Dissolved oxygen from the transmittance of a production wafer at 1107 cm⁻¹

PROBLEM

A Czochralski silicon wafer, polished on both faces, has the thickness d = 0.775 mm. Its transmittance at the peak of the oxygen band, at the wavenumber ν = 1107 cm⁻¹, is to be converted into a concentration of dissolved oxygen. A float-zone wafer of the same thickness and finish, taken to be free of oxygen, serves as the reference for the lattice background. Both wafers are at the same temperature.

Data for the exercise:

• Transmittance of the Czochralski wafer at the peak: T_s = 0.414
• Transmittance of the reference at the same wavenumber: T_r = 0.503
• Standard uncertainty of each transmittance reading, the two being independent: u_T = 0.001
• Refractive index of both wafers, an assumed model parameter: n = 3.4
• Calibration factor between absorption coefficient and oxygen concentration, an assumed model parameter: f = 3 × 10¹⁷ cm⁻²

The light falls at normal incidence from air, whose index is set to 1. Each transmittance is an average over a whole number of interference periods, within which n and the absorption coefficient are taken as constant.

(a) Derive the absorption coefficient α as a function of T, d and the reflectance R of one face.
(b) Find α for both wafers, and the oxygen concentration N_O.
(c) Find the uncertainty of N_O that comes from the transmittance readings.
(d) Find the error made if the oxygen absorption is calculated from the ratio T_r/T_s alone.
(e) Find the change in N_O if the assumed index is 3.5 instead of 3.4.

SOLUTION

Conventions. T and R are ratios of intensities. The absorption coefficient is defined with the natural exponential: one pass through the wafer multiplies the intensity by

x = exp(−αd).

(a) The absorption coefficient from the transmittance

With a real refractive index, the amplitude coefficients at normal incidence are t₁ = 2/(n + 1) for entry into the wafer, t₂ = 2n/(n + 1) for exit, and r = (n − 1)/(n + 1) for reflection inside it. Therefore

R = r² = [(n − 1)/(n + 1)]²,
t₁t₂ = 4n/(n + 1)² = 1 − R.

One pass multiplies the amplitude by √x and adds half of the round-trip phase φ = 4πnνd. A beam that makes m round trips before it leaves through the back face is reflected 2m times inside the wafer. Its amplitude, relative to the incident one, is

a_m = (1 − R) √x exp(iφ/2) [R x exp(iφ)]^m,  m = 0, 1, 2, …

The transmitted intensity is the squared modulus of the sum of all a_m. It contains the squares |a_m|² and cross terms proportional to exp[i(m − l)φ] with m ≠ l. Over a whole period of φ each cross term averages to zero. The average is thus the sum of the intensities of the separate beams:

T = (1 − R)² x [1 + R²x² + R⁴x⁴ + …].

Since Rx < 1, the geometric series converges, and

T = (1 − R)² x / (1 − R²x²).  (1)

The phase φ grows by 2π when the wavenumber grows by

Δν = 1/(2nd) = 1/(2 × 3.4 × 0.0775 cm) = 1.90 cm⁻¹.

This is the interference period over which the readings are averaged.

Multiplying equation (1) by its denominator gives a quadratic equation for x:

R²T x² + (1 − R)² x − T = 0.  (2)

The product of its two roots is −1/R², so one root is positive and the other negative. As x is an exponential of a real number, the positive root applies:

x = {−(1 − R)² + √[(1 − R)⁴ + 4T²R²]} / (2TR²).

Multiplying numerator and denominator by (1 − R)² + √[(1 − R)⁴ + 4T²R²] removes the difference in the numerator:

x = 2T / {(1 − R)² + √[(1 − R)⁴ + 4T²R²]},  α = −(1/d) ln x.  (3)

For R → 0 this reduces to x = T, the law for a single pass without reflection.

An absorbing wafer needs x < 1. The left side of equation (2) increases with x for x > 0, and at x = 1 it equals (1 − R)² − T(1 − R²). The positive root therefore lies below 1 if

T < (1 − R)/(1 + R).  (4)

(b) The two absorption coefficients and the concentration

The reflectance of one face is

R = [(3.4 − 1)/(3.4 + 1)]² = 0.29752,

which gives (1 − R)² = 0.49348. The limit in condition (4) is 0.5414, and both readings lie below it.

For the Czochralski wafer the square root in equation (3) is

√[(1 − R)⁴ + 4T_s²R²] = 0.55155,

so that

x_s = 2 × 0.414 / (0.49348 + 0.55155) = 0.79232,
α_s = −ln(0.79232) / (0.0775 cm) = 3.004 cm⁻¹.

For the reference the square root is 0.57715, so that

x_r = 2 × 0.503 / (0.49348 + 0.57715) = 0.93963,
α_r = −ln(0.93963) / (0.0775 cm) = 0.8034 cm⁻¹.

The lattice and the dissolved oxygen absorb independently in this model, so their absorption coefficients add. The lattice part is taken to be the same in both wafers. Subtraction leaves the oxygen part:

α_O = α_s − α_r = 2.200 cm⁻¹.

With the concentration proportional to the peak absorption coefficient,

N_O = f α_O = (3 × 10¹⁷ cm⁻²)(2.200 cm⁻¹) = 6.60 × 10¹⁷ cm⁻³.

The units combine as cm⁻² × cm⁻¹ = cm⁻³, a number of atoms per volume. The value belongs to the model with the assumed n and f.

The use of a real index in R can be checked with the result. The extinction coefficient that belongs to α_s is

κ = α_s/(4πν) = 2.16 × 10⁻⁴.

Including it gives R = [(n − 1)² + κ²]/[(n + 1)² + κ²], which exceeds the value used above by the fraction 5.7 × 10⁻⁹.

(c) Uncertainty from the readings

The logarithm of equation (1) is

ln T = 2 ln(1 − R) + ln x − ln(1 − R²x²).  (5)

At fixed R its derivative with respect to ln x is

d ln T / d ln x = 1 + 2R²x²/(1 − R²x²) = (1 + R²x²)/(1 − R²x²).

Since dα = −(1/d) d ln x, a small reading uncertainty u_T produces, to first order,

u_α = [u_T/(T d)] (1 − R²x²)/(1 + R²x²).  (6)

Equation (6) gives 0.0279 cm⁻¹ for the Czochralski wafer and 0.0219 cm⁻¹ for the reference. The readings are independent, so the two contributions to the difference α_O add in quadrature:

u(α_O) = √[(0.0279 cm⁻¹)² + (0.0219 cm⁻¹)²] = 0.0355 cm⁻¹.

Multiplication by f gives

u(N_O) = 1.1 × 10¹⁶ cm⁻³,

or 1.6 % of N_O. This figure contains the reading uncertainty alone; d, n and f are held fixed.

(d) Error of the simple ratio

The ratio method sets the oxygen absorption coefficient equal to

α′ = (1/d) ln(T_r/T_s) = ln(0.503/0.414) / (0.0775 cm) = 2.513 cm⁻¹.

Writing equation (5) for both wafers and subtracting shows what this expression contains:

α′ = α_O + (1/d) ln[(1 − R²x_s²)/(1 − R²x_r²)].  (7)

The factor (1 − R)² has cancelled, but the multiple reflections have not. The more strongly absorbing wafer has x_s < x_r, so the last logarithm is positive and the ratio overestimates the oxygen absorption. Here the excess is

α′ − α_O = 0.312 cm⁻¹,

which is 14.2 % of α_O. It is larger than the reading uncertainty found in part (c). Equal thickness and equal polish of the two wafers therefore do not replace equation (3).

(e) Effect of the assumed index

At fixed T, the differential of equation (5) must vanish when R and x change together:

[−2/(1 − R) + 2Rx²/(1 − R²x²)] dR + [(1 + R²x²)/(1 − R²x²)] d ln x = 0.

Solving for d ln x and using dα = −(1/d) d ln x gives

dα/dR = −(2/d) (1 − Rx²) / [(1 − R)(1 + R²x²)].  (8)

For an absorbing wafer Rx² < 1, so the derivative is negative: a larger assumed reflectance attributes more of the missing light to the faces and less to absorption. The sign is the same for both wafers, so their shifts oppose each other in the difference α_s − α_r.

For the finite change of the index to 3.5, equation (3) is evaluated again. The reflectance becomes 0.30864, and the absorption coefficients become

α_s = 2.691 cm⁻¹,
α_r = 0.5271 cm⁻¹,
α_O = 2.164 cm⁻¹.

The changes from part (b) are −0.313 cm⁻¹ in α_s, −0.276 cm⁻¹ in α_r, and −0.0367 cm⁻¹ in their difference. The concentration becomes

N_O = 6.49 × 10¹⁷ cm⁻³,

a change of −1.7 %. The subtraction of the reference thus removes the lattice background and also the larger part of the shift caused by the assumed reflectance.

The assumed index n is varied in the plot of α_s, α_r and their difference α_O, with the readings T_s = 0.414 and T_r = 0.503 and the thickness d = 0.775 mm held fixed. The coefficients of the two wafers fall almost in parallel as n grows, while α_O decreases only slightly.

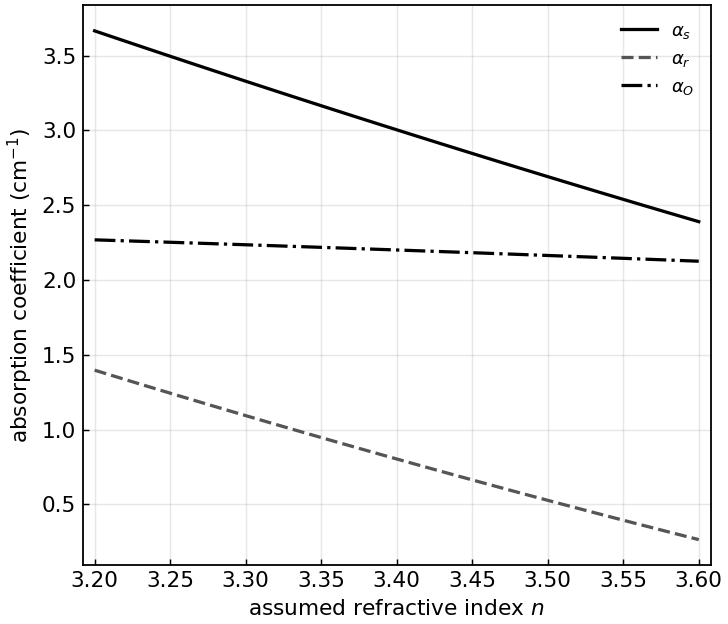

RESULT

For the model wafer with n = 3.4 and f = 3 × 10¹⁷ cm⁻², the oxygen absorption coefficient at 1107 cm⁻¹ is 2.20 cm⁻¹. The concentration of dissolved oxygen is 6.60 × 10¹⁷ cm⁻³, with a standard uncertainty of 1.1 × 10¹⁶ cm⁻³ from the transmittance readings.